\section*{Coherent cutoff pitch of a line-space grating}

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item \textbf{Light.} One monochromatic plane wave of vacuum wavelength $\lambda$ illuminates the mask. The field is a scalar with time factor $e^{-i\omega t}$. Its amplitude at the mask is set to 1.

\item \textbf{Pupil sine.} The optical axis is $z$, and the grating lines run along $y$. A plane wave in the $xz$ plane that travels at the signed angle $\theta$ to the axis in an image medium of index $n$ has the pupil sine $s=n\sin\theta$. Its dependence on $x$ in the image plane is
\begin{equation}
e^{2\pi i s x/\lambda}.
\label{eq:plane}
\end{equation}

\item \textbf{Image-side quantities.} All lengths and sines refer to the image side. A lens with reduction factor $R>0$ images the mask point $X$ at $x=X/R$, with the $x$ axis oriented so that no minus sign appears. A mask of pitch $P$ then has the image-side pitch $p=P/R$.

\item \textbf{Mask.} The mask is thin: it multiplies the incident field by a transmission $t(x)$ that does not depend on the angle of incidence. The grating is infinite, with clear openings of width $w$, where $0<w<p$:
\begin{equation}
t(x)=\begin{cases}1,& |x-jp|\le w/2 \text{ for some integer } j,\\ 0,& \text{otherwise.}\end{cases}
\label{eq:mask}
\end{equation}

\item \textbf{Lens.} Imaging is linear, in focus and free of aberrations. Every plane wave with $|s|\le \mathrm{NA}$ passes with the factor 1, and every other wave is blocked. The pupil edge $|s|=\mathrm{NA}$ belongs to the pupil.

\item \textbf{Illumination direction.} The undiffracted wave has the pupil sine $s_0$ with $|s_0|\le\mathrm{NA}$. It lies in the $xz$ plane; Section 8 drops this last restriction.

\item \textbf{Resolution criterion.} The grating is called resolved if the image intensity $I(x)=|E(x)|^2$ is not constant in $x$. The cutoff pitch $p_{\min}$ is the smallest resolved pitch.
\end{enumerate}

\textbf{Claim.} Under these premises
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}+|s_0|}.
\label{eq:claim}
\end{equation}

\subsection*{2. Transfer of sines from mask to image}

Let a wave at the mask vary as $e^{2\pi i s' X/\lambda}$. Substituting $X=Rx$ gives
\begin{equation}
e^{2\pi i s' X/\lambda}=e^{2\pi i (Rs')x/\lambda}.
\end{equation}
Comparison with \eqref{eq:plane} shows $s=Rs'$. A change of the mask-side sine by $\lambda/P$ therefore becomes a change of the image-side sine by
\begin{equation}
R\,\frac{\lambda}{P}=\frac{\lambda}{p}.
\end{equation}
The reduction factor has dropped out, so the rest of the derivation uses image-side quantities alone.

\subsection*{3. Diffraction orders}

The transmission has period $p$ and is square integrable over a period. It has the Fourier series, convergent in the mean-square sense,
\begin{equation}
t(x)=\sum_{m=-\infty}^{\infty}c_m e^{2\pi i m x/p},
\qquad
c_m=\frac1p\int_{-w/2}^{w/2}e^{-2\pi i m x/p}\,dx .
\end{equation}
The sine part of the integrand is odd and integrates to zero. The cosine part gives
\begin{equation}
c_0=\frac wp,\qquad
c_m=\frac{\sin(\pi m w/p)}{\pi m}\quad(m\ne0).
\label{eq:cm}
\end{equation}
Two properties are needed later. First, $c_0>0$ because $w>0$. Second,
\begin{equation}
c_1=c_{-1}=\frac{\sin(\pi w/p)}{\pi}>0,
\label{eq:c1}
\end{equation}
because $0<\pi w/p<\pi$.

The field behind the mask is the incident wave times $t(x)$:
\begin{equation}
e^{2\pi i s_0x/\lambda}\,t(x)
=\sum_m c_m\exp\!\left[\frac{2\pi i x}{\lambda}\left(s_0+\frac{m\lambda}{p}\right)\right].
\end{equation}
By \eqref{eq:plane}, order $m$ is a plane wave with pupil sine
\begin{equation}
s_m=s_0+m\frac{\lambda}{p}.
\label{eq:sm}
\end{equation}
Tilting the illumination shifts all orders by the same amount. Their spacing $\lambda/p$ depends on the pitch and not on the tilt.

\subsection*{4. Image field and intensity}

The lens keeps the set of orders
\begin{equation}
S=\{m:\ |s_m|\le\mathrm{NA}\}.
\end{equation}
This set has three properties:
\begin{itemize}
\item It contains $m=0$, since $|s_0|\le\mathrm{NA}$.
\item It is finite, since equally spaced points with spacing $\lambda/p>0$ meet an interval of length $2\,\mathrm{NA}$ finitely often.
\item It has no gaps. If two orders lie in the interval $[-\mathrm{NA},\mathrm{NA}]$, every order between them lies there too.
\end{itemize}
The image field is the finite sum
\begin{equation}
E(x)=\sum_{m\in S}c_m e^{2\pi i s_m x/\lambda}.
\end{equation}
The coefficients are real, so the intensity is
\begin{equation}
I(x)=\sum_{m\in S}\sum_{l\in S}c_mc_l\,
e^{2\pi i(s_m-s_l)x/\lambda}
=\sum_{m\in S}\sum_{l\in S}c_mc_l\,e^{2\pi i(m-l)x/p}.
\label{eq:intensity}
\end{equation}
The second form follows from $s_m-s_l=(m-l)\lambda/p$. The common phase factor with $s_0$ has cancelled. The tilt thus acts on the intensity through the choice of $S$ alone.

\subsection*{5. Modulation needs two orders}

\textbf{Lemma.} $I(x)$ is constant if and only if exactly one order in $S$ has a nonzero coefficient.

\textbf{Proof.} Let $a$ and $b$ be the smallest and the largest $m\in S$ with $c_m\ne0$. They exist because $0\in S$ and $c_0\ne0$.

If $a=b$, one term remains in \eqref{eq:intensity}, and $I=c_a^2$ is constant.

If $a<b$, consider the harmonic with $m-l=b-a$. Among the orders with nonzero coefficients, this difference occurs for the single pair $m=b$, $l=a$, because any other pair is closer together or has the opposite sign. Its Fourier coefficient is
\begin{equation}
I_{b-a}=c_bc_a\ne0 .
\end{equation}
A constant function has no nonzero harmonic, so $I$ is not constant. $\square$

\textbf{Consequence.} The grating is resolved if and only if at least one of the orders $+1$ and $-1$ enters the pupil.
\begin{itemize}
\item If neither enters, then $S=\{0\}$, because $S$ contains 0 and has no gaps. A higher order cannot take the place of a missing first order. The image is the uniform intensity $c_0^2=(w/p)^2$.
\item If one enters, $S$ holds two orders with nonzero coefficients, by \eqref{eq:c1} and $c_0>0$. By the lemma the image is modulated.
\end{itemize}

\subsection*{6. The cutoff}

Write $g=\lambda/p>0$. By \eqref{eq:sm} the first orders sit at $s_0+g$ and $s_0-g$.

\textbf{Order $+1$.} It must satisfy $-\mathrm{NA}\le s_0+g\le\mathrm{NA}$. The left inequality holds already, since $s_0\ge-\mathrm{NA}$ and $g>0$. The condition that remains is
\begin{equation}
g\le\mathrm{NA}-s_0 .
\end{equation}

\textbf{Order $-1$.} It must satisfy $-\mathrm{NA}\le s_0-g\le\mathrm{NA}$. The right inequality holds already, since $s_0\le\mathrm{NA}$ and $g>0$. The condition that remains is
\begin{equation}
g\le\mathrm{NA}+s_0 .
\end{equation}

One of the two conditions suffices, so $g$ may reach the larger of the two bounds:
\begin{equation}
\frac{\lambda}{p}\le\max(\mathrm{NA}-s_0,\ \mathrm{NA}+s_0)=\mathrm{NA}+|s_0| .
\label{eq:cond}
\end{equation}
Both sides are positive. Taking reciprocals reverses the inequality:
\begin{equation}
p\ge\frac{\lambda}{\mathrm{NA}+|s_0|}.
\end{equation}
Equality is allowed because the pupil edge belongs to the pupil. The smallest resolved pitch is therefore \eqref{eq:claim}. The opening width $w$ does not appear: the result holds for every duty ratio with $0<w/p<1$.

\textbf{Half-pitch factor.} Define $k_1$ by $p_{\min}/2=k_1\lambda/\mathrm{NA}$, and let $\sigma=|s_0|/\mathrm{NA}$, so that $0\le\sigma\le1$. Then
\begin{equation}
k_1=\frac{\mathrm{NA}}{2(\mathrm{NA}+|s_0|)}=\frac{1}{2(1+\sigma)},
\qquad
\frac{dk_1}{d\sigma}=-\frac{1}{2(1+\sigma)^2}<0 .
\label{eq:k1}
\end{equation}
The factor falls steadily from the axis to the pupil edge. Its end values are
\begin{equation}
k_1=\tfrac12\ \ (s_0=0),\qquad k_1=\tfrac14\ \ (|s_0|=\mathrm{NA}).
\end{equation}
At the second end the zero order sits on one edge of the pupil and a first order on the opposite edge. Their separation is the full pupil width $2\,\mathrm{NA}$.

\subsection*{7. The image at cutoff}

\textbf{Axial illumination.} For $s_0=0$ the two first orders sit at $\pm\lambda/p$ and enter together. The second orders stay outside as long as $2\lambda/p>\mathrm{NA}$. For
\begin{equation}
\frac{\lambda}{\mathrm{NA}}\le p<\frac{2\lambda}{\mathrm{NA}}
\label{eq:range}
\end{equation}
the set is $S=\{-1,0,1\}$. With $u=2\pi x/p$,
\begin{equation}
I=(c_0+2c_1\cos u)^2
=c_0^2+2c_1^2+4c_0c_1\cos u+2c_1^2\cos2u .
\label{eq:axial}
\end{equation}
The fundamental has the amplitude $4c_0c_1>0$, so the image has the period $p$ of the grating.

\textbf{Oblique illumination.} Take $0<s_0\le\mathrm{NA}$ and $p=p_{\min}$, hence $g=\mathrm{NA}+s_0$. The neighbouring orders sit at
\begin{equation}
s_{-1}=-\mathrm{NA},\qquad s_{1}=\mathrm{NA}+2s_0>\mathrm{NA},\qquad s_{-2}=-2\,\mathrm{NA}-s_0<-\mathrm{NA}.
\end{equation}
Thus $S=\{-1,0\}$, and
\begin{equation}
I=|c_0+c_1e^{-iu}|^2=c_0^2+c_1^2+2c_0c_1\cos u .
\end{equation}
Negative $s_0$ gives the same intensity with order $+1$ in place of $-1$. With the contrast defined as $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$,
\begin{equation}
C=\frac{2c_0c_1}{c_0^2+c_1^2}.
\end{equation}
For equal lines and spaces, $w=p/2$, the coefficients are $c_0=1/2$ and $c_1=1/\pi$, and $C=4\pi/(\pi^2+4)=$ 0.906. In this model the modulation does not fade to zero as the pitch falls to the cutoff. It disappears in one step when the first order leaves the pupil.

\subsection*{8. Tilt out of the $xz$ plane}

Let the illumination have the pupil sines $(s_x,s_y)$ with $s_x^2+s_y^2\le\mathrm{NA}^2$, and let the pupil be the disc of radius $\mathrm{NA}$. The grating varies along $x$ alone, so its orders sit at $(s_x+m\lambda/p,\ s_y)$. Order $m$ passes if
\begin{equation}
\left|s_x+m\frac{\lambda}{p}\right|\le A,\qquad A=\sqrt{\mathrm{NA}^2-s_y^2}.
\end{equation}
All orders share the factor $e^{2\pi i s_y y/\lambda}$, which has modulus 1 and cancels in the intensity. For $A>0$, Sections 4 to 6 apply with $A$ in place of $\mathrm{NA}$ and $s_x$ in place of $s_0$:
\begin{equation}
p_{\min}=\frac{\lambda}{\sqrt{\mathrm{NA}^2-s_y^2}+|s_x|}.
\label{eq:chord}
\end{equation}
For a source point on the pupil edge, $A=|s_x|$, and
\begin{equation}
p_{\min}=\frac{\lambda}{2|s_x|},\qquad k_1=\frac{\mathrm{NA}}{4|s_x|}\ge\frac14 .
\end{equation}
The value $1/4$ thus requires $|s_x|=\mathrm{NA}$, a tilt purely across the lines. At the edge points with $s_x=0$ the chord has length zero, no first order can enter, and no pitch is resolved.

The plot below shows $k_1$ from \eqref{eq:chord} against the size of the tilt, $\sigma=\sqrt{s_x^2+s_y^2}/\mathrm{NA}$, for three fixed angles $\varphi$ between the direction of $(s_x,s_y)$ and the $x$ axis. For $\varphi=0$ the factor falls from $1/2$ to $1/4$, and at 45° it falls less far. At 75° it first dips slightly, then rises above the axial value and reaches 0.97 at the pupil edge.

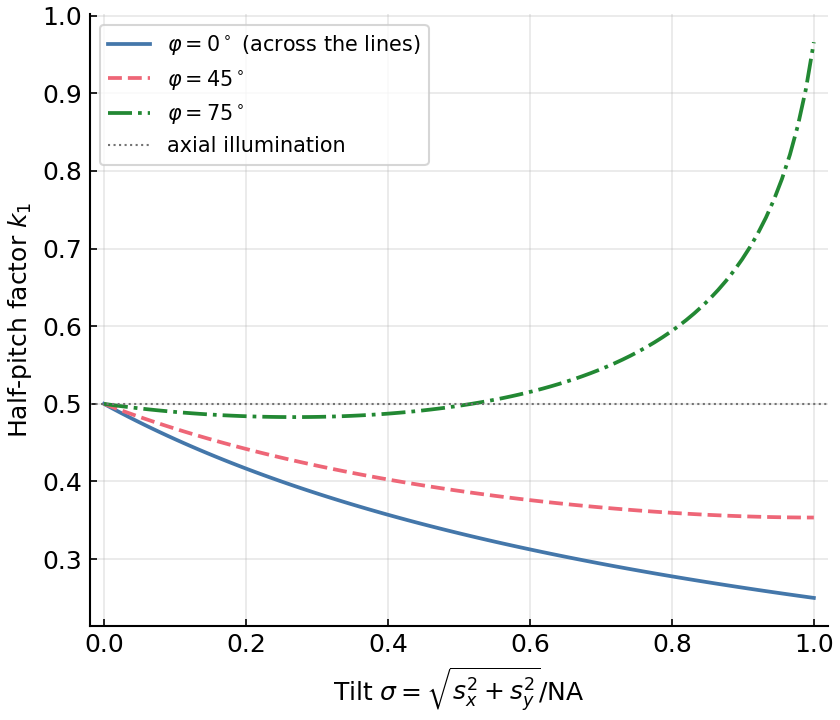

\subsection*{9. Numerical illustration: g-line stepper, axial illumination}

Given are $\lambda=$ 436 nm, $\mathrm{NA}=$ 0.38 and one axial plane wave, $s_0=0$. Equation \eqref{eq:claim} gives
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}}=\text{1147 nm},\qquad
\frac{p_{\min}}2=\text{573.7 nm}.
\end{equation}

Two gratings with equal lines and spaces, one on each side of the cutoff, show the step. The intensity unit is that of a fully clear mask.

\begin{center}
\begin{tabular}{lll}
Image-side pitch & 1200 nm & 1100 nm\\
\hline
First-order sine $\lambda/p$ & 0.363 & 0.396\\
Orders in the pupil & $-1,0,1$ & $0$\\
Intensity at the line-opening centre & 1.29 & 0.250\\
Intensity midway between openings & 0.0187 & 0.250\\
\end{tabular}
\end{center}

For the larger pitch the first-order sine lies below $\mathrm{NA}$ and the second-order sine above it, so \eqref{eq:axial} applies with $u=0$ and $u=\pi$. For the smaller pitch both first orders miss the pupil, and the image is the uniform intensity $c_0^2=1/4$. The first grating is resolved and the second is not.